Take a chain of three sites with energies $-1$, $0$ and $\varepsilon_3$, all in eV. The hopping between neighbours is 1 eV, and two electrons on the same site repel by 4 eV. The curves come from exact diagonalization of this model, with $E_M$ the ground-state energy for $M$ electrons. Follow the third electron, the thick dark-blue curve, from right to left as site 3 is lowered.

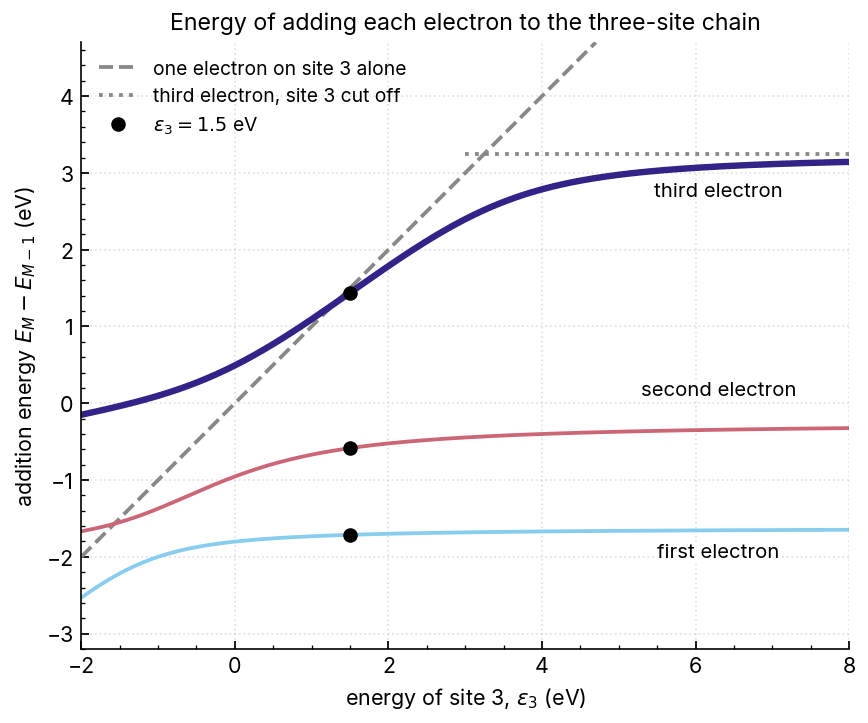

The eye can read heights to about 0.05 eV:

| $\varepsilon_3$ (eV) | first electron (eV) | second electron (eV) | third electron (eV) |
|---:|---:|---:|---:|
| 8 | −1.65 | −0.30 | 3.15 |
| 4 | −1.65 | −0.40 | 2.80 |
| 2 | −1.70 | −0.50 | 1.80 |
| 0 | −1.80 | −0.95 | 0.50 |
| −2 | −2.55 | −1.65 | −0.15 |

The differences down a column count electrons. Since $\partial E_M/\partial\varepsilon_3$ is the population of site 3 in the $M$-electron ground state, the slope of each curve is the population that site 3 gains when that electron is added. This gain includes any rearrangement of the electrons already present.

**Arrival.** Between 8 and 4 eV the third electron's energy changes by 0.35 eV over 4 eV, so on average only 0.09 of it lands on site 3. The rest goes to sites 1 and 2, which is why the curve lies close to the dotted line. From 4 to 2 eV the share is 0.50, and from 2 to 0 eV it is 0.65.

**Departure.** From 0 to −2 eV the share falls to $0.65/2\approx0.33$. Site 3 has become more attractive, yet it takes less of the third electron. The other two columns show why:

- From 2 to 0 eV, the first two electrons together put $(0.10+0.45)/2\approx0.28$ on site 3.
- From 0 to −2 eV, they put $(0.75+0.70)/2\approx0.73$ there.

Adding all three shares gives the population of site 3 in the three-electron state: 0.93 in the first interval and 1.05 in the second. With the reading error, both are compatible with one electron. The site's total hardly changes, while the electrons that supply it do. By the time the third arrives, much of the place has been taken.

The repulsion keeps that total near one. Without it, the first two electrons would enter the same lowest orbital with opposite spins, and the light-blue and red curves would coincide. Their separation at the left edge is the visible cost of interaction. Their slopes differ there too: the steeper light-blue curve puts the first electron mainly on site 3, while the flatter red one puts the second mainly on sites 1 and 2.

The third electron's energy at this edge can be recognized elsewhere in the figure. Compare the left end of the dark-blue curve with the right end of the red one: they differ by less than 0.2 eV. Both describe mainly the same event, a second electron joining one already on sites 1 and 2. At the right it is the chain's second electron; at the left it is the third, because site 3 already holds one.

**An equal energy, but a shared electron.** Now find where the dark-blue curve crosses the dashed line, just left of its black dot. There the third electron costs exactly as much as one electron on an isolated, empty site 3. The slopes still differ: the dashed line rises by 1 eV per eV, while the dark-blue curve rises by only about 0.7. Roughly three tenths of the added population is therefore on the other two sites.

The energies can agree because an addition energy is a difference. If site 3 were disconnected at this $\varepsilon_3$, the first two electrons would sit on sites 1 and 2 and the third on site 3, at a cost of exactly $\varepsilon_3$. Connecting the site lowers both $E_2$ and $E_3$. At the crossing it lowers them equally, so the shift cancels from $E_3-E_2$ even though the electron has spread. The height of the curve cannot reveal that spreading; its slope can.